## Appendix: Librational levels of a methyl rotor on silicon

### Problem

A methyl group bonded to silicon in an organosilicate dielectric film is modelled as a rigid rotor that turns through the angle $\varphi$ about a fixed Si–C axis. Its Hamiltonian is

$$H=-B\frac{d^2}{d\varphi^2}+\frac{V_n}{2}\left(1-\cos n\varphi\right),\qquad B=\frac{\hbar^2}{2I},\qquad n=3 .$$

Here $I$ is the moment of inertia about the axis. Energies are counted from the potential minimum, so $V_n$ is the full barrier height.

Data:

- mass of a hydrogen atom: $m_\mathrm{H}=$ 1.008 amu
- distance of each hydrogen atom from the axis (assumed): $\rho=$ 1.03 Å
- barrier height (assumed): $V_3=$ 100 meV

Find

1. the rotational constant $B$;
2. the levels $E_0$ and $E_1$ to first order in the anharmonicity, for a rotor confined to one well;
3. the energy and wavenumber of the $0\to1$ libration;
4. the activation energy $E_\mathrm{a}$, defined as the energy from the ground level to the top of the barrier.

### Solution

**Scaling.** Introduce a dimensionless coordinate $x$ and a dimensionless parameter $\varepsilon$ by

$$\varphi=s\,x,\qquad s^2=\frac{2}{n}\sqrt{\frac{B}{V_n}},\qquad \varepsilon=n\sqrt{\frac{B}{V_n}} .$$

Then $(n\varphi)^2=2\varepsilon x^2$ and $B/s^2=V_n\varepsilon/2$. Expanding the cosine about the minimum gives

$$H=V_n\varepsilon\left[-\frac12\frac{d^2}{dx^2}+\frac{x^2}{2}-\frac{\varepsilon}{12}x^4+O(\varepsilon^2)\right].$$

For $V_n\gg B$ at fixed $n$, $\varepsilon$ is small. The first two terms in the bracket are a harmonic oscillator with eigenvalues $v+\tfrac12$, where $v=0,1,2,\dots$ The quartic term is the perturbation. Confinement to one well means that tunnelling between wells is left out.

**Quartic average.** With $x=(a+a^\dagger)/\sqrt2$, where $a$ and $a^\dagger$ are the ladder operators,

$$x^2|v\rangle=\tfrac12\left[\sqrt{v(v-1)}\,|v-2\rangle+(2v+1)|v\rangle+\sqrt{(v+1)(v+2)}\,|v+2\rangle\right].$$

The squared norm of this vector is the required average:

$$\langle x^4\rangle_v=\tfrac14\left[v(v-1)+(2v+1)^2+(v+1)(v+2)\right]=\tfrac34\,(2v^2+2v+1).$$

**Levels.** Since $V_n\varepsilon=n\sqrt{BV_n}$ and $V_n\varepsilon^2=n^2B$, first-order perturbation theory gives

$$E_v=n\sqrt{BV_n}\left(v+\tfrac12\right)-\frac{n^2B}{16}\,(2v^2+2v+1).$$

The factor $2v^2+2v+1$ equals 1 for $v=0$ and 5 for $v=1$. Hence

$$E_1-E_0=n\sqrt{BV_n}-\frac{n^2B}{4},\qquad E_\mathrm{a}=V_n-E_0=V_n-\frac n2\sqrt{BV_n}+\frac{n^2B}{16}.$$

**1. Rotational constant.** Three hydrogen atoms at distance $\rho$ give

$I=3m_\mathrm{H}\rho^2=3\times$ 1.008 amu × (1.03 Å)² = 3.21 amu Å²,

because the carbon atom lies on the axis. Therefore

$B=\hbar^2/(2I)=$ 0.651 meV.

The expansion parameter is $\varepsilon=$ 0.242.

**2. Levels.** The harmonic quantum is

$3\sqrt{BV_3}=3\sqrt{BV_3/\mathrm{meV}^2}$ meV = 24.2 meV.

The two levels follow as

$E_0=$ 12.1 meV − 0.4 meV = 11.7 meV,

$E_1=$ 36.3 meV − 1.8 meV = 34.5 meV.

Both lie below the barrier top at 100 meV.

**3. Libration.** The anharmonic term lowers the transition energy from the harmonic quantum to

$E_1-E_0=$ 24.2 meV − 1.5 meV = 22.7 meV.

Division by $hc$ gives a wavenumber of 183 cm⁻¹.

**4. Activation energy.** From the ground level to the barrier top,

$E_\mathrm{a}=$ 100 meV − 11.7 meV = 88.3 meV.

**Check by diagonalisation.** In the free-rotor functions $e^{im\varphi}/\sqrt{2\pi}$ with integer $m$, the nonzero matrix elements for $n=3$ are

$$\langle m|H|m\rangle=Bm^2+\frac{V_3}{2},\qquad \langle m\pm3|H|m\rangle=-\frac{V_3}{4}.$$

With $|m|\le30$, the six lowest eigenvalues form two groups of three, one state per well. Each group spans less than one hundredth of the gap between the groups. The difference of the group means is 22.64 meV, against 22.75 meV from the formula. For this model rotor the first-order result is thus 0.47 percent too high.

The check by diagonalisation is extended in the figure to other barrier heights, with the transition energy plotted against $V_3$ at fixed $B=$ 0.651 meV. The first-order curve stays close to the difference of the group means, while the harmonic quantum lies above the first-order curve by the constant amount $9B/4=$ 1.5 meV.

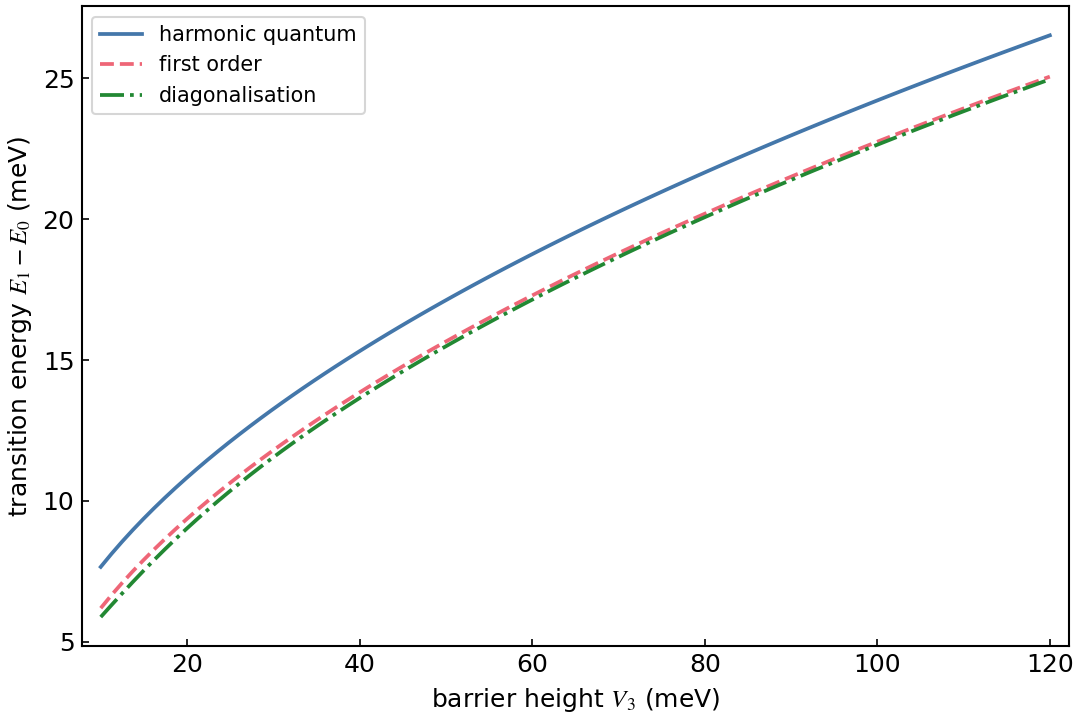

